# Reconstructing a g-tensor from six Zeeman splittings

A vector magnet can point a field along any direction at a quantum dot, and each direction yields one splitting of the spin doublet. Six suitably chosen directions determine a symmetric matrix $G$, and $G$ determines the magnitudes of the three principal g-factors and their axes. The derivation below also identifies what the splittings leave open.

## 1. Premises and conventions

1. The dot holds an odd number of holes. At zero field its Hamiltonian is invariant under time reversal $\Theta$, and its ground level is a single Kramers doublet, separated by a gap from all other levels.
2. Gate voltages are the same for all readings, so one effective Hamiltonian describes them all.
3. The field $\mathbf B$ at the dot is uniform and known. Its components refer to right-handed magnet axes $x,y,z$.
4. The field is weak enough that the effective Hamiltonian of the doublet can be expanded in powers of $\mathbf B$ and the field-dependent splitting cut off after its first nonvanishing term.
5. The splitting $E\ge 0$ is the upper doublet energy minus the lower one. The Bohr magneton $\mu_B$ is positive.

Vectors are columns, $T$ denotes the transpose, and $\boldsymbol\sigma=(\sigma_x,\sigma_y,\sigma_z)$ are the Pauli matrices acting on the doublet. They describe a pseudospin, whose axes need not coincide with the magnet axes.

## 2. The effective Hamiltonian

Take one state $|1\rangle$ of the zero-field doublet and let $|2\rangle=\Theta|1\rangle$. For an odd number of holes $\Theta^2=-1$, so $\Theta|2\rangle=-|1\rangle$. In this basis $\Theta=-i\sigma_y K$, where $K$ is complex conjugation, and therefore

$$\Theta\,\boldsymbol\sigma\,\Theta^{-1}=-\boldsymbol\sigma .$$

Every Hermitian $2\times2$ matrix is a real combination of the identity and the Pauli matrices. The effective Hamiltonian thus has the form

$$H(\mathbf B)=e_0(\mathbf B)\,\mathbb 1+\frac{\mu_B}{2}\,\boldsymbol\sigma\cdot\mathbf w(\mathbf B),$$

with real $e_0$ and $\mathbf w$. Time reversal of the dot together with a reversal of the external field is a symmetry, so $\Theta H(\mathbf B)\Theta^{-1}=H(-\mathbf B)$. Comparing the two sides gives

$$e_0(-\mathbf B)=e_0(\mathbf B),\qquad \mathbf w(-\mathbf B)=-\mathbf w(\mathbf B).$$

The expansion of $\mathbf w$ contains odd powers alone. Its first term is linear and defines the real $3\times3$ g-matrix:

$$\mathbf w(\mathbf B)=g\,\mathbf B+O(B^3).$$

Under premise 4 the part that splits the doublet is

$$H_Z=\frac{\mu_B}{2}\,\boldsymbol\sigma\cdot(g\mathbf B).$$

The first index of $g$ refers to the pseudospin and the second to the magnet. Nothing in the derivation requires $g$ to be symmetric.

## 3. From the Hamiltonian to the splitting

The Pauli matrices obey $\sigma_i\sigma_j+\sigma_j\sigma_i=2\delta_{ij}\mathbb 1$. For a real vector $\mathbf v$ the cross terms cancel in the square, which leaves

$$(\boldsymbol\sigma\cdot\mathbf v)^2=|\mathbf v|^2\,\mathbb 1 .$$

Since $\boldsymbol\sigma\cdot\mathbf v$ has zero trace, its eigenvalues are $+|\mathbf v|$ and $-|\mathbf v|$. With $\mathbf v=g\mathbf B$, the energies of $H_Z$ are $\pm\mu_B|g\mathbf B|/2$, and their difference is

$$E=\mu_B|g\mathbf B| .$$

Squaring makes the unknowns appear linearly:

$$E^2=\mu_B^2\,\mathbf B^T G\,\mathbf B,\qquad G=g^Tg .$$

The matrix $G$ is symmetric because $(g^Tg)^T=g^Tg$. It has no negative eigenvalue because $\mathbf B^TG\mathbf B=|g\mathbf B|^2\ge0$.

For a field of magnitude $B$ along the unit vector $\mathbf n$, define the reduced reading

$$y(\mathbf n)=\left(\frac{E}{\mu_B B}\right)^2=\mathbf n^TG\,\mathbf n .$$

Its square root is the apparent g-factor along $\mathbf n$. The cubic term of $\mathbf w$ would change $y$ at order $B^2$. A reading repeated at another magnitude in the same direction therefore checks premise 4: the linear model requires the same $y$.

## 4. Which six directions suffice

A symmetric $3\times3$ matrix has six independent elements. Written out, one reading is

$$y=n_x^2G_{xx}+n_y^2G_{yy}+n_z^2G_{zz}+2n_yn_zG_{yz}+2n_zn_xG_{zx}+2n_xn_yG_{xy}.$$

Six directions $\mathbf n_k$ give six linear equations. They have a unique solution exactly when the homogeneous system has the zero solution alone, that is, when

$$\mathbf n_k^TQ\,\mathbf n_k=0\ \text{ for all six } k\quad\Longrightarrow\quad Q=0$$

for symmetric $Q$. Geometrically, the six directions must not lie on a common quadratic cone $\mathbf n^TQ\mathbf n=0$, where a pair of planes counts as a cone.

This criterion has three practical consequences.

- **Opposite fields count once.** The directions $\mathbf n$ and $-\mathbf n$ give the same equation.
- **Two planes are not enough.** Let the field sweep through the $xy$ plane and the $xz$ plane, with any number of points. Every direction then satisfies $n_yn_z=0$, so $G_{yz}$ never enters the readings.
- **Five readings are not enough.** Five homogeneous equations for six unknowns have a solution $Q\ne0$. If $G$ has positive eigenvalues, so has $G+\epsilon Q$ for small enough $|\epsilon|$. This matrix equals $g'^Tg'$ with $g'=\sqrt{G+\epsilon Q}$, and it reproduces the same five readings.

## 5. An explicit measurement plan

Choose the three magnet axes and three diagonals between them:

$$\mathbf n_1=\hat x,\quad \mathbf n_2=\hat y,\quad \mathbf n_3=\hat z,$$

$$\mathbf n_4=\frac{\hat y+\hat z}{\sqrt2},\quad \mathbf n_5=\frac{\hat z+\hat x}{\sqrt2},\quad \mathbf n_6=\frac{\hat x+\hat y}{\sqrt2}.$$

With the unknowns ordered as $(G_{xx},G_{yy},G_{zz},G_{yz},G_{zx},G_{xy})$, the coefficient matrix is

$$A=\begin{pmatrix}1&0&0&0&0&0\\0&1&0&0&0&0\\0&0&1&0&0&0\\0&\tfrac12&\tfrac12&1&0&0\\\tfrac12&0&\tfrac12&0&1&0\\\tfrac12&\tfrac12&0&0&0&1\end{pmatrix}.$$

It is lower triangular with ones on its diagonal, so $\det A=1$ and the plan satisfies the criterion. The first three readings give the diagonal elements directly:

$$G_{xx}=y_1,\qquad G_{yy}=y_2,\qquad G_{zz}=y_3.$$

The fourth reads $y_4=(G_{yy}+G_{zz})/2+G_{yz}$, and the last two follow by exchanging labels. Hence

$$G_{yz}=y_4-\frac{y_2+y_3}{2},\qquad G_{zx}=y_5-\frac{y_3+y_1}{2},\qquad G_{xy}=y_6-\frac{y_1+y_2}{2}.$$

A seventh direction tests the reconstruction. For $\mathbf n_7=(\hat x+\hat y+\hat z)/\sqrt3$,

$$y_7=\frac{G_{xx}+G_{yy}+G_{zz}+2(G_{yz}+G_{zx}+G_{xy})}{3}.$$

The three off-diagonal elements add up to $y_4+y_5+y_6-(y_1+y_2+y_3)$. The model therefore predicts

$$y_7=\frac{2(y_4+y_5+y_6)-(y_1+y_2+y_3)}{3}.$$

## 6. Principal values and axes

By the spectral theorem, the real symmetric matrix $G$ has orthonormal eigenvectors $\mathbf u_i$ with real eigenvalues $\lambda_1\le\lambda_2\le\lambda_3$. A field along $\mathbf u_i$ gives $y=\lambda_i$, so the principal g-factors have magnitudes

$$|g_i|=\sqrt{\lambda_i}.$$

These are the singular values of $g$. Expanding a unit vector as $\mathbf n=\sum_i a_i\mathbf u_i$ with $\sum_i a_i^2=1$ yields

$$y(\mathbf n)=\sum_i\lambda_ia_i^2,\qquad \lambda_1\le y(\mathbf n)\le\lambda_3 .$$

The smallest and largest apparent g-factors over all directions are thus $|g_1|$ and $|g_3|$. A negative eigenvalue in a reconstructed $G$ means that no real $g$ reproduces the six readings.

If the eigenvalues are distinct, the axes follow from matrix products. For $i,j,k$ all different,

$$P_i=\frac{(G-\lambda_j\mathbb 1)(G-\lambda_k\mathbb 1)}{(\lambda_i-\lambda_j)(\lambda_i-\lambda_k)}=\mathbf u_i\mathbf u_i^T .$$

To verify this, apply $P_i$ to the eigenvectors: it returns $\mathbf u_i$ unchanged and sends the other two to zero. An axis has no preferred sense, so take its $z$ component positive when it is nonzero. Then $(\mathbf u_i)_a=(P_i)_{az}/\sqrt{(P_i)_{zz}}$ for $a=x,y,z$.

## 7. How reading errors reach the principal values

Let the six splittings have independent errors with the same standard uncertainty $\delta E$, and let the field be free of error. Start from $\lambda_i=\mathbf u_i^TG\mathbf u_i$ and vary $G$. Normalization requires $\mathbf u_i^T\delta\mathbf u_i=0$, so the terms with $\delta\mathbf u_i$ vanish and

$$\delta\lambda_i=\mathbf u_i^T\,\delta G\,\mathbf u_i .$$

Inserting the formulas of Section 5 gives $\delta\lambda_i=\sum_kc_k\,\delta y_k$. With $\mathbf u_i=(u_x,u_y,u_z)^T$ the coefficients are

$$c_1=u_x(u_x-u_y-u_z),\quad c_2=u_y(u_y-u_z-u_x),\quad c_3=u_z(u_z-u_x-u_y),$$

$$c_4=2u_yu_z,\quad c_5=2u_zu_x,\quad c_6=2u_xu_y .$$

From $y_k=E_k^2/(\mu_BB)^2$ follows $\delta y_k=2\sqrt{y_k}\,\delta E_k/(\mu_BB)$, and from $\lambda_i=|g_i|^2$ follows $\delta|g_i|=\delta\lambda_i/(2|g_i|)$. Independent errors add in squares, so to first order

$$\delta|g_i|=\frac{\delta E}{\mu_BB\,|g_i|}\sqrt{\sum_{k=1}^6c_k^2\,y_k}\,.$$

At fixed $\delta E$, doubling the field halves this uncertainty, provided the linear model holds at both fields.

## 8. What the splittings leave open

Let $O$ be any real orthogonal matrix. The matrix $g'=Og$ gives

$$g'^Tg'=g^TO^TOg=g^Tg=G,$$

so $g$ and $Og$ produce identical splittings in every field. Conversely, suppose that $g'^Tg'=g^Tg$ and that $g$ is invertible. Then $O=g'g^{-1}$ satisfies

$$O^TO=(g^{-1})^Tg'^Tg'g^{-1}=(g^{-1})^Tg^Tg\,g^{-1}=\mathbb 1 .$$

The splittings therefore fix $g$ up to a left orthogonal factor and no further. One admissible matrix is the symmetric root

$$S=\sqrt G=\sum_i|g_i|\,P_i .$$

The freedom has two parts with different meanings.

**Rotations, $\det O=+1$.** For each rotation $R$ there is a unitary $U$ on the doublet with $U(\boldsymbol\sigma\cdot\mathbf v)U^\dagger=\boldsymbol\sigma\cdot(R\mathbf v)$. A rotation from the left thus changes the pseudospin basis and leaves the physics of the doublet untouched.

**Improper factors, $\det O=-1$.** These reverse the sign of $\det g$. To see that no basis change can do so, let $M_a=\partial H_Z/\partial B_a$. The identity $\mathrm{Tr}[(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)(\boldsymbol\sigma\cdot\mathbf c)]=2i\,\mathbf a\cdot(\mathbf b\times\mathbf c)$, applied to the columns of $g$, gives

$$\mathrm{Tr}(M_xM_yM_z)=\frac{i\mu_B^3}{4}\det g .$$

A trace is the same in every unitary basis, so the sign of $\det g$ is a property of the dot. The splittings determine $(\det g)^2=\det G$ and leave this sign open.

## 9. Numerical illustration: a Ge hut wire dot

Consider a model hole dot in a Ge hut wire, with $x$ along the wire, $y$ across it in the substrate plane and $z$ along the substrate normal. The readings are specified for this example. The field magnitude is 0.5 T in each direction, and each splitting has a standard uncertainty of 0.0002 meV.

| Field direction | $E$ (meV) | Apparent g-factor | $y$ |
|---|---:|---:|---:|
| $x$ | 0.0259 | 0.895 | 0.801 |
| $y$ | 0.0409 | 1.41 | 2.00 |
| $z$ | 0.1083 | 3.74 | 14.0 |
| $y+z$ | 0.0892 | 3.08 | 9.50 |
| $z+x$ | 0.0743 | 2.57 | 6.59 |
| $x+y$ | 0.0366 | 1.26 | 1.60 |

The first three values of $y$ are the diagonal elements of $G$. The formulas of Section 5 supply the others, and Section 8 supplies the symmetric root $S$:

| Element | $G$ | $S$ |
|---|---:|---:|
| $xx$ | 0.801 | 0.868 |
| $yy$ | 2.00 | 1.38 |
| $zz$ | 14.0 | 3.73 |
| $yz$ | 1.50 | 0.298 |
| $zx$ | −0.811 | −0.184 |
| $xy$ | 0.200 | 0.114 |

Diagonalizing $G$ gives the principal values, their uncertainties and the components of their axes:

| $i$ | $\lvert g_i\rvert$ | $\delta\lvert g_i\rvert$ | $u_x$ | $u_y$ | $u_z$ |
|---|---:|---:|---:|---:|---:|
| 1 | 0.823 | 0.011 | 0.966 | −0.245 | 0.0863 |
| 2 | 1.37 | 0.0075 | −0.253 | −0.962 | 0.102 |
| 3 | 3.77 | 0.0065 | −0.0580 | 0.120 | 0.991 |

The largest principal axis is tilted by 7.69 degrees from the substrate normal. The smallest principal value lies below the apparent g-factor along the wire, 0.895, by more than three times its own uncertainty. Reading the wire direction as a principal axis would therefore overstate the smallest g-factor of this model dot.

Along the wire the apparent g-factor is 0.895, whereas along the principal axis $\mathbf u_1$, 15.0 degrees away, it falls to its minimum of 0.823. The curve shows the apparent g-factor $\sqrt{\mathbf n^TG\mathbf n}$ for the reconstructed $G$, held fixed while the field direction $\mathbf n$ turns in the plane that contains the wire and $\mathbf u_1$.

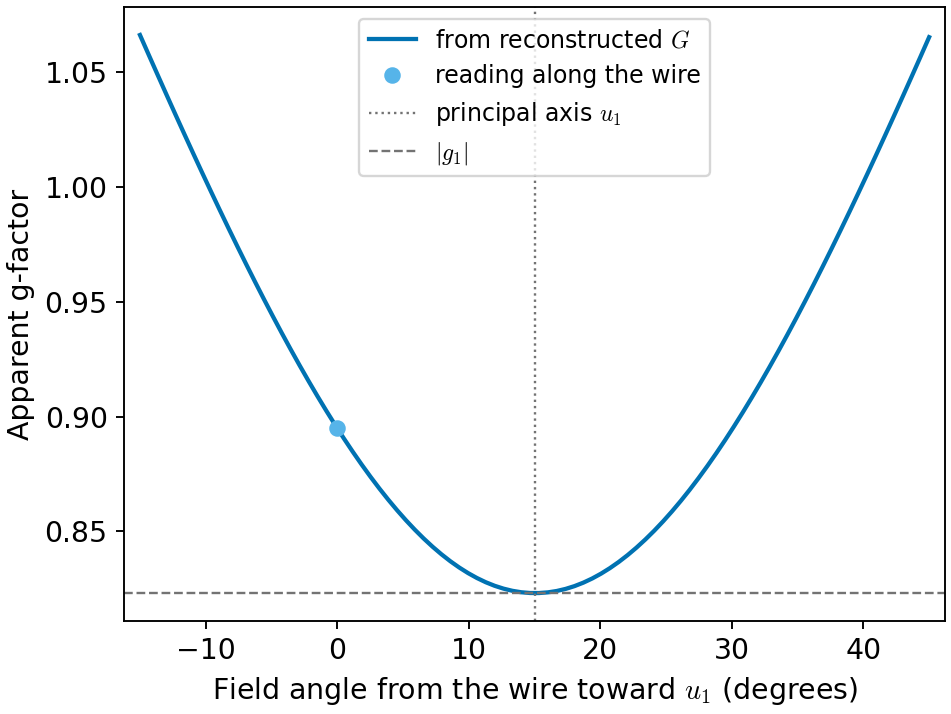

For the seventh direction, $x+y+z$, the model predicts 0.0720 meV. The specified test reading is 0.0721 meV, and the two differ by less than the uncertainty of one reading. The seven readings are thus compatible with a single $G$ at this level.

The determinant of the g-matrix has magnitude 4.27. Both $S$ and $-S$ reproduce every splitting in the first table, and their determinants have opposite signs.